# Accelerator concentration that maximises voltammetric hysteresis

A cyclic voltammogram of a copper plating bath with an accelerator such as SPS, bis(3-sulfopropyl) disulfide, can carry more current on the return scan than on the forward scan, because accelerator is taken up in between. The problems below find the concentration at which this difference is largest.

**Conventions**

- $\theta$ is the fraction of the surface covered by accelerator, and $f=1-\theta$ is the free fraction.
- $c$ is the accelerator concentration at the surface, and $k$ is the uptake coefficient. The product $kc$ is a rate in s⁻¹.
- $x$ is the distance, in volts, by which the electrode potential has moved in the negative direction from its starting value. The scan reverses at $x=X$. The sweep rate $v$ is a positive number in both directions.
- $j$ is the deposition current density, counted positive when copper is deposited. Double-layer charging is not part of it.

**Premises**

- The surface is clean at $t=0$, when it meets the bath. Unless a dwell is stated, the sweep starts at the same moment.
- $k$ is constant: it depends on neither potential nor coverage.
- Adsorbed accelerator stays on the surface, and $c$ does not change with time.
- Ohmic drop is absent, so $x$ refers to the interface itself.

## Problem 1: Coverage of an initially clean surface

Accelerator adsorbs on free surface at a rate proportional to $c$ and to the free fraction. Find $\theta(t)$.

**Solution.** The rate law is

$$\frac{d\theta}{dt}=kc\,(1-\theta),\qquad \theta(0)=0 .$$

Since $f=1-\theta$, this becomes $df/dt=-kc\,f$ with $f(0)=1$. Separation of variables gives $\ln f=-kct$, and therefore

$$f(t)=e^{-kct},\qquad \theta(t)=1-e^{-kct}.$$

Concentration and time enter through their product. A bath ten times as concentrated produces the same coverage in one tenth of the time.

## Problem 2: From coverage to current

The potential moves from $x=0$ to $x=X$ and back at the rate $v$. The current is read twice at the same position $x$, with $0<x<X$: once on the forward scan at time $t_1$ and once on the return scan at time $t_2$.

At this potential, free surface carries the current density $j_s(x)$ and covered surface carries $j_a(x)>j_s(x)$. The two parts of the surface conduct side by side. Find $t_1$, $t_2$ and the current difference.

**Solution.** On the forward scan the position is $vt$. After reversal it is $X-v(t-X/v)=2X-vt$. Setting each expression equal to $x$ gives

$$t_1=\frac{x}{v},\qquad t_2=\frac{2X-x}{v},\qquad t_2-t_1=\frac{2(X-x)}{v}>0 .$$

The total current density is the area-weighted sum

$$j=(1-\theta)\,j_s(x)+\theta\,j_a(x).$$

Both readings share the same $x$, so $j_s$ and $j_a$ are the same in both. Subtracting the forward reading from the return reading leaves

$$\Delta j=\bigl[j_a(x)-j_s(x)\bigr]\,g(c),\qquad g(c)=\theta(t_2)-\theta(t_1)=e^{-kct_1}-e^{-kct_2}.$$

The bracket does not contain $c$. At a fixed reading potential, the concentration that maximises the current hysteresis is therefore the one that maximises the coverage gap $g$.

## Problem 3: The concentration of largest hysteresis

Show that $g(c)$ has a single maximum for $c>0$, and find it.

**Solution.** First look at the two ends. At $c=0$ nothing adsorbs, so $g=0$. As $c\to\infty$ both exponentials vanish, so $g\to0$ again: the surface is already full when the forward reading is taken. In between, $g$ is positive because $t_2>t_1$.

The derivative is

$$g'(c)=k t_2e^{-kct_2}-k t_1e^{-kct_1}
=k\,e^{-kct_1}\left[t_2\,e^{-kc(t_2-t_1)}-t_1\right].$$

The factor in front is positive. The bracket equals $t_2-t_1>0$ at $c=0$, falls steadily as $c$ grows, and tends to $-t_1<0$. It crosses zero once, from plus to minus, so the crossing is the global maximum. Setting the bracket to zero gives $e^{kc(t_2-t_1)}=t_2/t_1$, or

$$\boxed{\,c^*=\frac{\ln(t_2/t_1)}{k\,(t_2-t_1)}\,}$$

The condition also has a direct reading in terms of free surface. At $c^*$ the free fractions satisfy $f(t_1)/f(t_2)=t_2/t_1$: they stand in the inverse ratio of the two times.

## Problem 4: Height of the maximum and effect of sweep rate

Express the largest gap through $r=t_2/t_1$. Then find how $c^*$ and the largest gap depend on the sweep rate.

**Solution.** With $t_2-t_1=(r-1)t_1$, the optimum satisfies $kc^*t_1=\ln r/(r-1)$. Hence

$$f(t_1)=r^{-1/(r-1)},\qquad f(t_2)=\frac{f(t_1)}{r},$$

and the difference is

$$g_{\max}=\left(1-\frac1r\right)r^{-1/(r-1)}=(r-1)\,r^{-r/(r-1)} .$$

For the triangular sweep of Problem 2,

$$r=\frac{2X-x}{x},\qquad c^*=\frac{v}{2k(X-x)}\,\ln\frac{2X-x}{x}.$$

The sweep rate cancels from $r$. A faster sweep thus moves the maximum to a proportionally higher concentration and leaves its height unchanged.

The same holds for the whole curve. Both exponents in $g$ contain $c$ and $v$ through the ratio $c/v$, so at fixed $x$ and $X$ the gap is a function of $c/v$. For a bath of given concentration $c$, the sweep rate with the largest gap follows by solving the last formula for $v$:

$$v^*=\frac{2kc\,(X-x)}{\ln[(2X-x)/x]} .$$

## Problem 5: A dwell before the sweep

The electrode now waits in the bath for a time $t_d$ before the sweep starts, with the same $k$ during the wait. How do $c^*$ and $g_{\max}$ change?

**Solution.** Uptake starts at immersion, so the two readings fall at the contact times $t_1+t_d$ and $t_2+t_d$. Their difference is still $t_2-t_1$, but their ratio becomes

$$r_d=\frac{t_2+t_d}{t_1+t_d}=1+\frac{t_2-t_1}{t_1+t_d},$$

which falls as $t_d$ grows. Problem 3 applies with the new times:

$$c_d^*=\frac{\ln r_d}{k(t_2-t_1)}<c^* .$$

For the height, take the logarithm of $g_{\max}$ and differentiate:

$$\frac{d\ln g_{\max}}{dr}=\frac{1}{r-1}-\frac{d}{dr}\!\left(\frac{r\ln r}{r-1}\right)=\frac{\ln r}{(r-1)^2}>0\quad(r>1).$$

A smaller ratio gives a smaller maximum. A dwell therefore lowers both the optimal concentration and the largest hysteresis that any concentration can give.

## Problem 6: A fast sweep for a concentrated SPS bath

A model bath contains SPS at 1 mol/m³ (1 mol/m³ = 1 mmol/L). The sweep runs at 50 mV/s, reverses at $X=$ 300 mV, and is read at $x=$ 150 mV. The uptake coefficient is assumed to be 0.2 m³/(mol s). At the reading potential, the assumed current densities are $j_s=$ 1 mA/cm² and $j_a=$ 10 mA/cm².

1. Find $c^*$ and the hysteresis of this bath.
2. Compare with a slow sweep at 5 mV/s.
3. Find the effect of a dwell of 6 s before the fast sweep.

**Solution.**

**Part 1.** The reading times are $t_1=$ 3 s and $t_2=$ 9 s, so $r=3$. The boxed formula gives

$c^*=$ 0.916 mol/m³,

and the largest gap is $g_{\max}=2/(3\sqrt3)=$ 0.385.

The bath lies slightly above $c^*$. Its gap is $g=$ 0.384, which is 99.6 % of the maximum. The current hysteresis is

$\Delta j=(j_a-j_s)\,g=$ 3.45 mA/cm².

The sweep rate that would suit this bath best is $v^*=$ 54.6 mV/s.

**Part 2.** The slow sweep lengthens both times in the ratio of the sweep rates and lowers $c^*$ in the same ratio.

| Sweep rate (mV/s) | $t_1$ (s) | $t_2$ (s) | $c^*$ (mol/m³) | $g$ of the bath |
|---|---|---|---|---|
| 50 | 3 | 9 | 0.916 | 0.384 |
| 5 | 30 | 90 | 0.0916 | 0.00248 |

In the slow sweep the surface is nearly full at the forward reading: its free fraction there is 0.00248. The return scan has little left to add, and the gap is more than a hundred times smaller than in the fast sweep. The fast sweep restores the hysteresis because it takes the forward reading while free surface remains.

**Part 3.** The contact times become 9 s and 15 s. The optimum moves down to 0.426 mol/m³, with a largest gap of 0.186. The bath itself keeps a gap of 0.116, less than a third of its value without the dwell. In this model, the fast sweep has to begin at immersion to deliver the hysteresis of part 1.

The fast sweep from immersion is compared with the slow sweep and with the fast sweep after the dwell in the figure, which shows the gap $g$ against the SPS concentration for $X=$ 300 mV, $x=$ 150 mV and $k=$ 0.2 m³/(mol s). The slow sweep has a maximum of the same height at a lower concentration, whereas the dwell makes the maximum lower as well as shifting it. At the concentration of the model bath, marked by the vertical line, only the fast sweep without a dwell is close to its maximum.

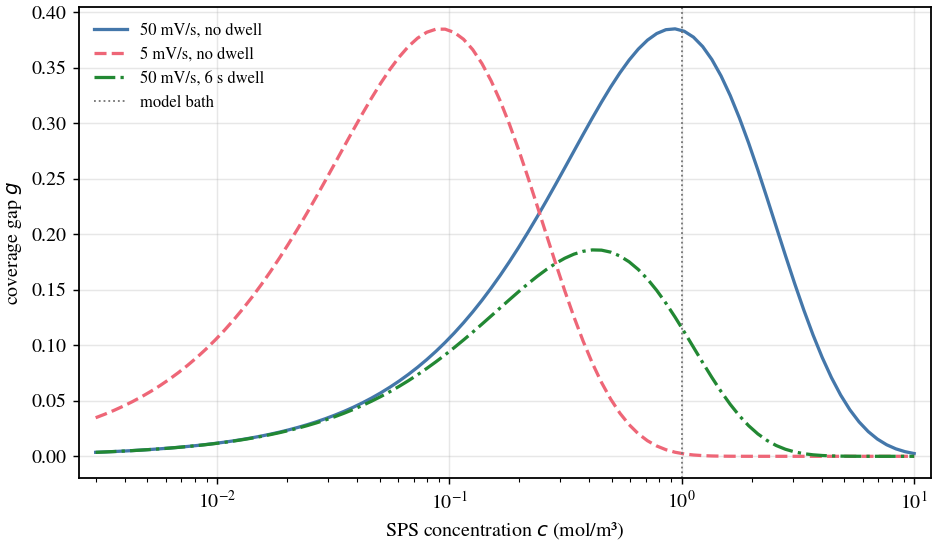

## Problem 7: One hysteresis reading, two concentrations

A second bath of the same model, with unknown SPS concentration, is swept at 50 mV/s under the conditions of Problem 6 without a dwell. The reading is $\Delta j=$ 2.7 mA/cm². Which concentrations fit, and how does a second sweep on a clean surface at 100 mV/s decide between them?

**Solution.** The reading corresponds to the gap $g=\Delta j/(j_a-j_s)=$ 0.300. This is below $g_{\max}$, so one concentration on each side of $c^*$ fits.

Let $u=e^{-kct_1}$ be the free fraction at the forward reading. Because $r=3$, the free fraction at the return reading is $u^3$, and

$$u-u^3=g .$$

Substitute $u=(2/\sqrt3)\cos\varphi$ and use $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$. The equation becomes

$$\cos3\varphi=-\frac{3\sqrt3}{2}\,g=-\frac{g}{g_{\max}} .$$

With $\varphi_0=\tfrac13\arccos(-g/g_{\max})$, the two positive roots are

$$u_A=\frac{2}{\sqrt3}\cos\varphi_0,\qquad u_B=\frac{2}{\sqrt3}\cos\!\left(\varphi_0-\frac{2\pi}{3}\right).$$

The third root is negative and cannot be a free fraction. The concentrations follow from $c=-\ln u/(kt_1)$.

The second sweep is twice as fast, so both times are halved. The free fractions become $u^{1/2}$ and $u^{3/2}$, and the expected reading is $(j_a-j_s)(u^{1/2}-u^{3/2})$.

| Candidate | $u$ | $c$ (mol/m³) | $\Delta j$ at 50 mV/s (mA/cm²) | $\Delta j$ at 100 mV/s (mA/cm²) |
|---|---|---|---|---|
| A, dilute | 0.786 | 0.400 | 2.7 | 1.70 |
| B, concentrated | 0.339 | 1.80 | 2.7 | 3.46 |

If the hysteresis shrinks in the faster sweep, the bath is the dilute one. If it grows, the bath is the concentrated one.